Hydration and the molal activity coefficient of an acid bath: a wrong attempt and its repair

The attempt in part 2 is wrong: one of its lines is false, and so is its answer. The premises in part 1 serve both the attempt and the repair. At each "Predict", work out the step before reading on.

1. Premises

Temperature T and pressure are fixed, and R is the gas constant. An electrolyte of molality m dissociates completely into ν ions per formula unit. With the molar mass of water M = 0.018015 kg/mol, the number y = Mm counts moles of electrolyte per mole of water, bound and free together. Water has the chemical potential μ_w = μ_w* + RT ln a_w, where a_w is its activity and the star marks the pure liquid.

We seek the mean molal activity coefficient γ, defined through the chemical potential μ of the electrolyte:

μ = C₁ + νRT ln(yγ), with γ → 1 as m → 0.  (1)

Since y is proportional to m, this is the molal scale. Here and below, each C is independent of m and absorbs the standard state and the fixed numbers of cations and anions per formula unit.

Each formula unit binds H waters. We take H to be independent of m and require Hy < 1, so that free water remains.

Predict: how many moles of separate particles are there per mole of water?

There are 1 − Hy moles of free water and νy moles of hydrated ions, in total

D = 1 + (ν − H)y.

The mole fraction of each hydrated ion is therefore proportional to y/D. At binding equilibrium a hydrated formula unit has the chemical potential μ + Hμ_w. The model's central premise is that the mean mole-fraction coefficient of the hydrated ions is the Debye–Hückel term f_DH, which tends to 1 as m → 0:

μ + Hμ_w = C₂ + νRT ln(f_DH y/D).  (2)

Predict: can a_w now be chosen freely?

It cannot, because the Gibbs–Duhem relation requires dμ_w + y dμ = 0. Inserting μ from (2) gives

(1 − Hy) d ln a_w = −νy d ln(f_DH y/D).  (3)

Use d ln(y/D) = dy/(yD) and integrate from pure water, with t as the running value of y:

ln a_w = ln[(1 − Hy)/D] − ν ∫₀ʸ [t/(1 − Ht)] (d ln f_DH/dt) dt.  (4)

Our example is a model of an HCl metal-cleaning bath at 1 mol/kg and 298.15 K, with ν = 2. We take

ln f_DH = −As/(1 + bs), with s = √(m/m°) and m° = 1 mol/kg.

The parameters A = 1.2, b = 1.5 and H = 8 are assumed, so the activities and coefficients below belong to the model. The condition Hy < 1 becomes m < 6.94 mol/kg. In the bath y = 0.01802, D = 0.8919 and ln f_DH = -0.480, and (4) gives a_w = 0.9632.

2. The wrong attempt

Line W1. Count all the water as solvent and the ions as bare. There are then 1 + νy moles of particles per mole of water, and with a mean coefficient f that tends to 1 as m → 0,

μ = C₃ + νRT ln[f y/(1 + νy)].

Line W2. Insert this μ and the expression for μ_w into (2). As m → 0, the quantities f, f_DH, a_w and D all tend to 1, so C₃ + Hμ_w* = C₂. What remains is

ν ln[f/(1 + νy)] + H ln a_w = ν ln(f_DH/D).

Line W3. Solve for f:

ln f = ln f_DH − (H/ν) ln a_w − ln D + ln(1 + νy).

Line W4. Both f and γ describe the same electrolyte and both tend to 1 on dilution, so set γ = f. The wrong answer is

ln γ_wrong = ln f_DH − (H/ν) ln a_w − ln D + ln(1 + νy),

which gives γ_wrong = 0.835 for the bath.

3. The symptom

Predict: does the limit m → 0 expose the error?

It does not, since γ_wrong tends to 1 as required. A test at finite concentration is needed. Inserting (1) into the Gibbs–Duhem relation gives a condition that a molal coefficient must satisfy:

d ln a_w = −νy d ln(yγ).  (5)

Apply it to an ideal mixture, with H = 0 and f_DH = 1.

Predict: what water activity follows from (4), and what follows from putting γ_wrong into (5)?

Equation (4) gives Raoult's law, a_w = 1/(1 + νy), so that

−ln a_w = ln(1 + νy).

In the wrong answer D is now 1 + νy, the last two logarithms cancel, and γ_wrong = 1. Equation (5) then integrates to

−ln a_w = νy.

For ν = 2 at 1 mol/kg these are 0.03540 and 0.03603. One solution has been given two water activities. Because νy > ln(1 + νy) for y > 0, the contradiction is present at each nonzero molality. It appears with hydration and ionic forces both switched off, so its cause lies in the handling of the concentrations.

4. The faulty line

Predict: which of the four lines uses something that was neither defined nor derived?

It is W4. Lines W1 to W3 are correct statements about f, which multiplies a mole fraction, whereas γ multiplies a molality. Sharing a limit does not make the two equal at finite m.

What the two descriptions must share is μ. Equate (1) with W1. The dilute limit gives C₁ = C₃, and therefore yγ = f y/(1 + νy), or

γ = f/(1 + νy).  (6)

The mole fraction grows more slowly than the molality, so its coefficient must be larger to give the same chemical potential.

5. The mended derivation

Predict: which term of W3 disappears when (6) replaces W4?

Subtracting ln(1 + νy) removes the last term. With D written out and y = Mm,

ln γ = ln f_DH − (H/ν) ln a_w − ln[1 + M(ν − H)m].  (7)

Now repeat the test. For the ideal mixture, (7) gives γ = 1/(1 + νy). Equation (5) becomes d ln a_w = −ν dy/(1 + νy), which integrates to Raoult's law. For general H and f_DH, (7) gives

d ln(yγ) = d ln(f_DH y/D) − (H/ν) d ln a_w,

and inserting this into (5) reproduces (3). The contradiction is gone.

Predict: which terms of (7) can lift γ above 1?

The first term is negative. The second is positive when a_w < 1: lowering μ_w in (2) raises μ at a given chemical potential of the hydrated ions. The third is positive when H > ν: binding then removes more particles than the ions add, which raises the ions' mole fraction.

In the bath the three terms are -0.480, 0.150 and 0.114. Their sum is ln γ = -0.215, so γ = 0.806. This exceeds f_DH = 0.619 but is still below 1. At 1.83 mol/kg the two positive terms balance the first, and at 2 mol/kg they outweigh it, giving γ = 1.06.

6. The size of the error

Predict: does the relative error depend on the assumed H, A and b?

It does not, because (6) gives

γ_wrong/γ = 1 + νMm.

For HCl at 1 mol/kg this factor is 1.036. The model's coefficient comes out as 0.835 instead of 0.806, too high by 3.6%. The HCl activity, (γm/m°)², is too high by 7.3%. The chemical potential from (1) is too high by νRT ln(1 + νMm) = 175 J/mol. The wrong coefficient also reaches 1 too early, at 1.64 mol/kg instead of 1.83 mol/kg.

The molality m is varied in the figure, which compares γ, γ_wrong and f_DH at fixed ν = 2, H = 8, A = 1.2 and b = 1.5. While f_DH falls steadily, the two positive terms of (7) carry γ through a minimum and back above 1. The wrong curve has the same dilute limit and a similar shape, but it lies higher by the factor 1 + νMm, so the gap widens with m and γ_wrong crosses 1 first.

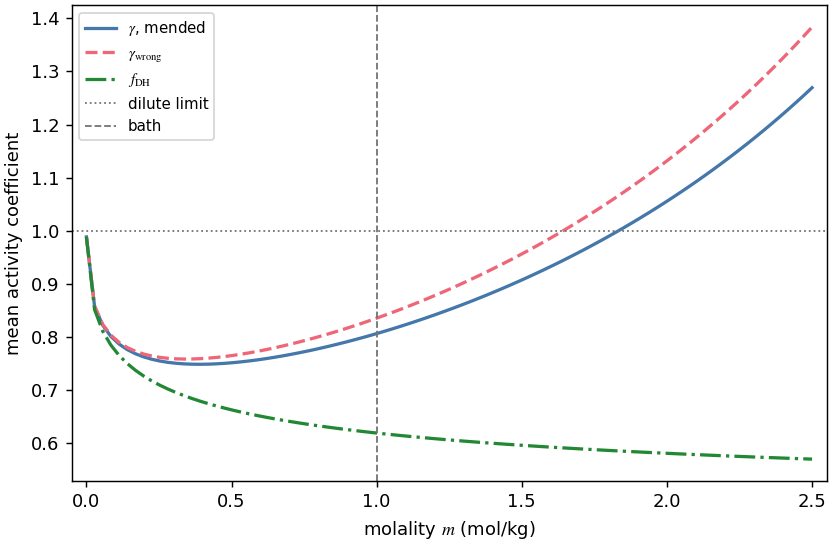

Predict: how many extra bound waters would imitate the slip in dilute solution?

The integral in (4) vanishes as y^(3/2), so to first order in y we have ln a_w = −νy and ln D = (ν − H)y. To that order,

ln γ − ln f_DH = (2H − ν)y,

ln γ_wrong − ln f_DH = 2Hy.

The second expression is the first with H replaced by H + ν/2. To first order in y, confusing the two scales thus has the same effect on the coefficient as binding one extra water molecule to each HCl.